# The fraction of NiAB after ligand exchange: a two-site model

**Student:** I mix $\mathrm{NiA_2}$ and $\mathrm{NiB_2}$, where A and B are two different diketonates, and let them exchange ligands. If a fraction $x$ of the ligands is A, drawing two at random gives the mixed complex with probability $2x(1-x)$. Why should I need more than that?

**Lecturer:** Your draw assumes that the two ligands on one nickel atom are independent. Take instead an ideal gas mixture of monomeric complexes at temperature $T$, each with two chelating ligands, with no free ligand, no oligomers and no condensed phase. Let it reach equilibrium in

$$\mathrm{NiA_2+NiB_2\rightleftharpoons 2\,NiAB}.$$

Call the mole fractions of $\mathrm{NiA_2}$, $\mathrm{NiB_2}$ and $\mathrm{NiAB}$ among the complexes $a$, $b$ and $y$. Then

$$a+b+y=1,\qquad x=a+\frac y2,\qquad K=\frac{y^2}{ab}. \tag{1}$$

The pressure cancels from $K$ because the reaction conserves the number of molecules. For $0<x<1$ and a constant $K>0$, the general statement is

$$y=\frac{4x(1-x)}{1+S},\qquad S=\sqrt{1+4x(1-x)\left(\frac4K-1\right)}. \tag{2}$$

**Student:** At $K=4$ that gives $S=1$ and my answer. But a nickel atom with no preference ought to mean $K=1$.

**Lecturer:** Count the states. Give one nickel atom two equivalent sites, each holding one whole diketonate; two is the fewest that allows a mixed complex. There are four states: AA, AB, BA and BB. Assign molar free energies $g_{AA}$, $g_{AB}=g_{BA}$ and $g_{BB}$ to these arrangements on labelled sites, with internal motion included.

The rest of the vapour is a reservoir that swaps one ligand for the other, with chemical potential difference $\mu=\mu_A-\mu_B$. A state with $n$ ligands A then has the weight $\exp[-(g-n\mu)/RT]$, where $R$ is the gas constant. Define

$$\Delta=2g_{AB}-g_{AA}-g_{BB},\qquad w=e^{-\Delta/2RT},\qquad z=\exp\frac{\mu-\tfrac12(g_{AA}-g_{BB})}{RT}.$$

A negative $\Delta$ favours the mixed complex. Relative to BB, the four weights are $z^2$, $wz$, $wz$ and $1$, so

$$\Xi=1+2wz+z^2,\qquad a=\frac{z^2}{\Xi},\qquad y=\frac{2wz}{\Xi},\qquad b=\frac1\Xi. \tag{3}$$

Both $z$ and $\Xi$ cancel from $y^2/ab$, leaving

$$K=4w^2=4e^{-\Delta/RT}. \tag{4}$$

No preference means $\Delta=0$ and $K=4$: the mixed complex has two arrangements, and the reaction makes two such complexes.

**Student:** Suppose A binds to nickel much more strongly than B. That must change the outcome.

**Lecturer:** Add the same energy $\varepsilon$ for every bound A. Then $g_{AA}$ changes by $2\varepsilon$ and $g_{AB}$ by $\varepsilon$, so $\Delta$ is unchanged. The shift enters $z$, but $z$ is fixed by the ligand supply, because every A has to sit on some nickel atom. Inserting (3) into $x=a+y/2$ gives

$$(1-x)z^2+w(1-2x)z-x=0.$$

The product of the roots is negative, so one root is positive. Write $p=4x(1-x)$, so that $(2x-1)^2=1-p$. By (4) the discriminant is $w^2(1-p)+p=w^2S^2$, and

$$z=\frac{w\,(S+2x-1)}{2(1-x)},\qquad \frac1z=\frac{w\,(S-2x+1)}{2x}. \tag{5}$$

Adding these gives $z+1/z=2w(S+1-p)/p$. Therefore

$$y=\frac{2w}{2w+z+1/z}=\frac{p}{1+S},$$

which is (2).

**Student:** That proves it for your four states. The general statement mentions no sites.

**Lecturer:** Then start from (1) alone. The balances give $a=x-y/2$ and $b=1-x-y/2$, and $y^2=Kab$ becomes

$$\left(\frac4K-1\right)y^2+2y-p=0. \tag{6}$$

Positive mole fractions require $0<y<2\min(x,1-x)$. Across that interval $y^2/ab$ rises monotonically from zero to infinity, so there is one admissible root for each $K$. The model supplies a solution with positive $a$, $b$ and $y$, so it is that root. Any positive $K$ is reached by choosing $\Delta=-RT\ln(K/4)$. The four states thus reproduce the general statement at every $x$ and $K$.

**Student:** Where does my independence assumption show up in the square root?

**Lecturer:** Let $s_i$ be 1 if site $i$ holds A and 0 if it holds B. Each has mean $x$, and $\langle s_1s_2\rangle=a$. Their covariance is

$$\langle s_1s_2\rangle-x^2=x(1-x)-\frac y2=x(1-x)\,\frac{S-1}{S+1}.$$

It vanishes if and only if $K=4$. For $K>4$ we have $S<1$, so an A on one site makes a B on the other more likely. For $K<4$ like ligands pair up.

**Student:** How far does an energy of the order of $RT$ move the fraction?

**Lecturer:** Take $T$ = 450 K, where $RT$ = 3.74 kJ/mol. For a model pair of diketonates assume $\Delta$ = −4 kJ/mol, so that $w$ = 1.71 and $K$ = 11.7. At $x$ = 0.25, equation (5) gives $z$ = 0.242, and (3) gives $\Xi$ = 1.88. The fractions are $a$ = 0.0310, $b$ = 0.531 and $y$ = 0.438. The general formula has $S$ = 0.712 and gives the same $y$ = 0.438.

The table adds two more assumed values of $\Delta$. Its entries are values of $y$ for the model, and the middle row is your random draw.

| $\Delta$ (kJ/mol) | $K$ | $x$ = 0.1 | $x$ = 0.25 | $x$ = 0.5 |
|---|---|---|---|---|
| −4 | 11.7 | 0.192 | 0.438 | 0.631 |
| 0 | 4 | 0.180 | 0.375 | 0.500 |
| 4 | 1.37 | 0.157 | 0.293 | 0.369 |

At $x=1/2$ we have $S=2/\sqrt K$, and (2) simplifies to

$$y=\frac{\sqrt K}{2+\sqrt K}. \tag{7}$$

**Student:** I distrust the reservoir. Close the box on two nickel atoms, two A and two B. There are six arrangements. Two are $\mathrm{NiA_2+NiB_2}$, with weight 1, and four are $2\,\mathrm{NiAB}$, with weight $w^2$. The mean mixed fraction is $4w^2/(4w^2+2)=K/(K+2)$. At $K=4$ that is $2/3$, while (7) gives $1/2$.

**Lecturer:** Your count is right, and it exposes a premise of (1): the number of complexes is large. In a closed box of $N$ complexes, putting A on one site removes it from the supply for the other. At $K=4$ all arrangements are equally likely. The first site holds A with probability $x$, and the second then holds B with probability $2N(1-x)/(2N-1)$. Including the reverse order,

$$\langle y\rangle=2x(1-x)\,\frac{2N}{2N-1}.$$

This gives your $2/3$ at $N=2$ and $x=1/2$, and it tends to $2x(1-x)$ as $N$ grows.

**Student:** That covers $K=4$. What about the other values?

**Lecturer:** Let the box contain $m$ mixed complexes, with the numbers $n_{AA}$ and $n_{BB}$ fixed by $m$ and the ligand balance. The sum of the $g$ values is a constant plus $m\Delta/2$, so the total weight is

$$W(m)=\frac{N!}{n_{AA}!\,n_{BB}!\,m!}\,(2w)^m.$$

Stirling's formula gives $\ln W=N\phi(y)$ up to terms of order $\ln N$, with $y=m/N$ and

$$\phi=y\ln 2w-a\ln a-b\ln b-y\ln y,\qquad \frac{d\phi}{dy}=\frac12\ln\frac{Kab}{y^2}.$$

The derivative falls through zero at the admissible root of (6). As $N$ grows, the distribution therefore concentrates at the value (2).

For $K$ = 11.7 and $x=1/2$, averaging $m/N$ with the weights $W$ gives 0.853 for $N=2$, 0.665 for $N=10$ and 0.634 for $N=100$. The limit (7) is 0.631.

**Student:** Then, in a large sample, can I adjust the mixing ratio until the precursor vapour is pure $\mathrm{NiAB}$?

**Lecturer:** Not at finite $K$. Equation (2) implies $1+(4/K-1)y=S$, so differentiating (6) gives

$$\frac{dy}{dx}=\frac{2(1-2x)}{S}.$$

The maximum lies at $x=1/2$ and has the value (7), which is less than 1. Reaching a target fraction $y_*$ requires

$$K\ge\left(\frac{2y_*}{1-y_*}\right)^2.$$

For $y_*$ = 0.95, $K$ must be at least 1444. By (4), at 450 K that means a $\Delta$ of −22.0 kJ/mol or lower.

The mixed fraction $y$ from (2) is plotted against $x$ at 450 K for the three values of $\Delta$ in the table and for $\Delta$ = −22.0 kJ/mol, which just reaches the target $y_*$ = 0.95. Every curve peaks at $x=1/2$, and as $\Delta$ falls the curves approach the bound $2\min(x,1-x)$ set by the ligand supply. Near either end they merge, because almost every minority ligand then sits in a mixed complex, whichever of these values $\Delta$ has.

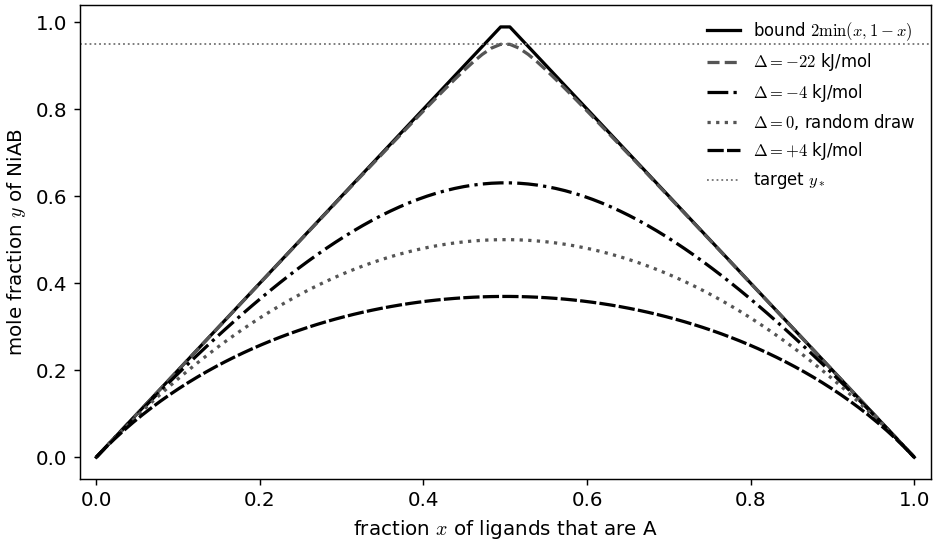

